\section*{Phosphorus through polysilicon into oxide: reading the stopping ratio from a profile}

Phosphorus ions enter a polysilicon layer that fills $0<x<d$ and lies on oxide filling $x>d$. Four concentration readings will give the stopping ratio of the two layers and the profile that the same beam would leave in polysilicon alone.

\subsection*{Step 1: one equation for both layers}

Both layers are treated as random, uniform media, and the stopped ions do not diffuse. The oxide is taken as deep enough to hold every ion that does not leave through the surface. Let $\phi(x,E,\mu)$ be the angular flux integrated over the implant time, with $E$ the ion energy and $\mu$ the cosine of its direction to the $x$ axis. Let $K_i(E',\mu'\to E,\mu)$ be atomic density times differential cross section in layer $i$ ($1$ for polysilicon, $2$ for oxide), summed over the target elements and over elastic and electronic collisions. With $\Lambda_i(E,\mu)$ the integral of $K_i$ over all final states, the forward Boltzmann equation is
\begin{equation}
\mu\frac{\partial\phi}{\partial x}=\int\! dE'\,d\mu'\,K_i(E',\mu'\to E,\mu)\,\phi(x,E',\mu')-\Lambda_i(E,\mu)\,\phi(x,E,\mu).
\label{eq:bte}
\end{equation}
An ion counts as stopped where a collision takes it below a cutoff energy $E_c$, the same in both layers. Transport is followed above $E_c$. If $\kappa_i(E',\mu')$ is the part of $\Lambda_i$ that leads below $E_c$, the stopped-ion density is
\begin{equation}
C(x)=\int\! dE'\,d\mu'\,\kappa_i(E',\mu')\,\phi(x,E',\mu').
\label{eq:stop}
\end{equation}

The central premise is $K_2=sK_1$ for all energies and directions, with one constant $s$. Multiplying by the energy loss $E'-E$ and integrating over final states gives $s=N_2S_2/(N_1S_1)$, where $N_i$ is atomic density and $S_i$ the stopping cross section per atom. The converse does not follow, because a single moment does not fix a kernel.

\textbf{Predict.} Which depth variable removes $s$ from the oxide equation?

Take
\begin{equation}
\xi=\begin{cases}x,&x<d,\\ d+s(x-d),&x>d.\end{cases}
\end{equation}
In the oxide $\partial/\partial x=s\,\partial/\partial\xi$, and the factor $s$ cancels from both sides of \eqref{eq:bte}. Integrating \eqref{eq:bte} across a vanishing interval around $d$ shows that $\phi$ is continuous for $\mu\neq0$, since collision rates are finite. The beam condition at the surface and the absence of ions returning from infinite depth are also unchanged. Taking the solution of this boundary problem as unique, $\phi$ at $x$ equals the flux in pure polysilicon at depth $\xi$, backscattered ions included.

\subsection*{Step 2: the jump}

\textbf{Predict.} The flux is continuous at $d$. Is the stopped-ion density?

It is not, unless $s=1$. Equation \eqref{eq:stop} contains $\kappa_2=s\kappa_1$, so with $C_1$ the profile in pure polysilicon,
\begin{equation}
C(x)=\begin{cases}C_1(x),&x<d,\\ s\,C_1\bigl(d+s(x-d)\bigr),&x>d,\end{cases}
\qquad \frac{C(d^+)}{C(d^-)}=s.
\label{eq:map}
\end{equation}
Substituting $\xi$ in the integral gives
\begin{equation}
\int_d^\infty C(x)\,dx=\int_d^\infty C_1(\xi)\,d\xi .
\end{equation}
The retained dose is therefore conserved, and so is the part of it lying beyond the interface.

\subsection*{Step 3: the data}

These readings were made for this exercise and rounded as data are. The interface lies at $d=$ 100 nm. The last two readings stand for the limits from its two sides.

\begin{center}
\begin{tabular}{llll}
Reading & Layer & Depth (nm) & Concentration (nm$^{-3}$)\\ \hline
$n_1$ & polysilicon & 20 & 0.0074\\
$n_2$ & polysilicon & 60 & 0.037\\
$n_3$ & polysilicon & 100, upper side & 0.080\\
$n_4$ & oxide & 100, lower side & 0.101
\end{tabular}
\end{center}

Each concentration has an independent relative standard error $r=$ 2\%; depths are taken as free of error. The shape of $C_1$ is assumed to be Gaussian inside the target:
\begin{equation}
C_1(\xi)=A\exp\!\left[-\frac{(\xi-R_p)^2}{2\sigma^2}\right],\qquad \xi>0 .
\end{equation}
The unknowns are $s$, $R_p$, $\sigma$ and $A$.

\subsection*{Step 4: inversion}

Write $y_i=\ln n_i$, with $n_i$ in nm$^{-3}$, and let $h=x_2-x_1=d-x_2$. The logarithm of a Gaussian is a parabola, so two differences suffice:
\begin{equation}
D=y_3-y_1=\frac{2h(R_p-x_2)}{\sigma^2},\qquad
B=2y_2-y_1-y_3=\frac{h^2}{\sigma^2}.
\end{equation}
With $\tau=D/(2B)$, the parameters are
\begin{equation}
s=e^{y_4-y_3},\quad R_p=x_2+h\tau,\quad \sigma=\frac{h}{\sqrt B},\quad \ln A=y_2+\tfrac12B\tau^2 ,
\label{eq:inv}
\end{equation}
where $A$ is in nm$^{-3}$. The readings give $D=$ 2.38, $B=$ 0.838 and $\tau=$ 1.42. Hence $s=$ 1.26, $R_p=$ 117 nm, $\sigma=$ 43.7 nm and $A=$ 0.0861 nm$^{-3}$.

\subsection*{Step 5: errors of the parameters}

To first order, each $y_i$ has standard error $r$. The ratio $s$ uses two readings, so $u(s)/s=\sqrt2\,r$.

\textbf{Predict.} $D$ and $B$ share $y_1$ and $y_3$. Are their errors correlated?

The coefficients of $(y_1,y_2,y_3)$ are $(-1,0,1)$ in $D$ and $(-1,2,-1)$ in $B$. Their scalar product is zero, so the covariance vanishes. The variances are $2r^2$ and $6r^2$. From $d\tau=dD/(2B)-\tau\,dB/B$ and $d\sigma/\sigma=-dB/(2B)$,
\begin{equation}
u(R_p)=\frac{hr}{B}\sqrt{\tfrac12+6\tau^2},\qquad
\frac{u(\sigma)}{\sigma}=\frac{\sqrt6\,r}{2B}.
\end{equation}
Differentiating $\ln A$ gives the weights
\begin{equation}
w_1=\tfrac12\tau(\tau-1),\quad w_2=1-\tau^2,\quad w_3=\tfrac12\tau(\tau+1),
\end{equation}
and $u(A)/A=r\sqrt{w_1^2+w_2^2+w_3^2}$. The results are:
\begin{itemize}
\item $s=$ 1.26 $\pm$ 0.036
\item $R_p=$ 116.8 $\pm$ 3.4 nm
\item $\sigma=$ 43.7 $\pm$ 1.3 nm
\item $A=$ 0.0861 nm$^{-3}$, with relative error 4.0\%
\end{itemize}

\subsection*{Step 6: the peak in the oxide}

Here $R_p>d$, so \eqref{eq:map} places a maximum in the oxide at
\begin{equation}
x_p=d+\frac{R_p-d}{s}=d+\frac{h(\tau-1)}{s},\qquad C(x_p)=sA .
\end{equation}

\textbf{Predict.} The height $sA$ contains the additional uncertain factor $s$. Is it known less well than $A$?

The reading $y_3$ enters $\ln s$ with weight $-1$ and $\ln A$ with weight $w_3$. The weights of $\ln(sA)$ on $(y_1,y_2,y_3,y_4)$ are thus $(w_1,w_2,w_3-1,1)$. Subtracting variances,
\begin{equation}
\left[\frac{u(A)}{A}\right]^2-\left[\frac{u(sA)}{sA}\right]^2=2r^2(w_3-1)=r^2(\tau-1)(\tau+2).
\end{equation}
This is positive for $\tau>1$, which is the condition $R_p>d$. The oxide peak height is therefore known better than $A$: it is 0.109 nm$^{-3}$, with relative error 3.2\%.

The same shared reading affects the peak depth in the opposite sense:
\begin{equation}
u(x_p)=\frac{hr}{s}\left[\frac{\frac12+6\tau^2}{B^2}+2(\tau-1)^2+\frac{(\tau-1)(2\tau+1)}{B}\right]^{1/2}.
\end{equation}
The last term comes from the covariance of $R_p$ and $s$. This covariance is negative, since $y_3$ enters $\tau$ with weight $(2\tau+1)/(2B)>0$ and $\ln s$ with weight $-1$. But $x_p$ rises with $R_p$ and falls with $s$, so the term is positive, and leaving it out would understate the error. The result is $x_p=$ 113.3 $\pm$ 2.8 nm.

The layered profile $C(x)$ jumps upward at the interface, then peaks higher and at a smaller depth than the profile $C_1(x)$ in polysilicon alone. Both curves use the inverted values $R_p=$ 117 nm, $\sigma=$ 43.7 nm and $A=$ 0.0861 nm$^{-3}$, with $s=$ 1.26 in the oxide and the interface held at $d=$ 100 nm. Deeper in the oxide $C(x)$ falls below $C_1(x)$, as it must if the dose beyond the interface is the same.

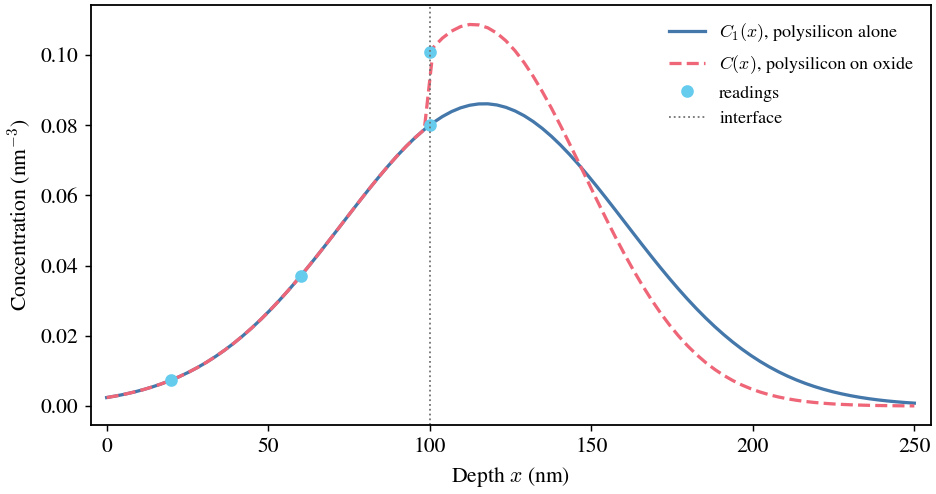

\textbf{Final check.} What changes if all four readings contain one common calibration factor?

Every $y_i$ shifts by the same constant. Then $D$, $B$ and $y_4-y_3$ stay fixed, so $s$, $R_p$, $\sigma$ and $x_p$ are unaffected, while $A$ takes up the whole factor. Four readings fix four parameters, so these data leave no reading over to test the Gaussian shape or the premise $K_2=sK_1$.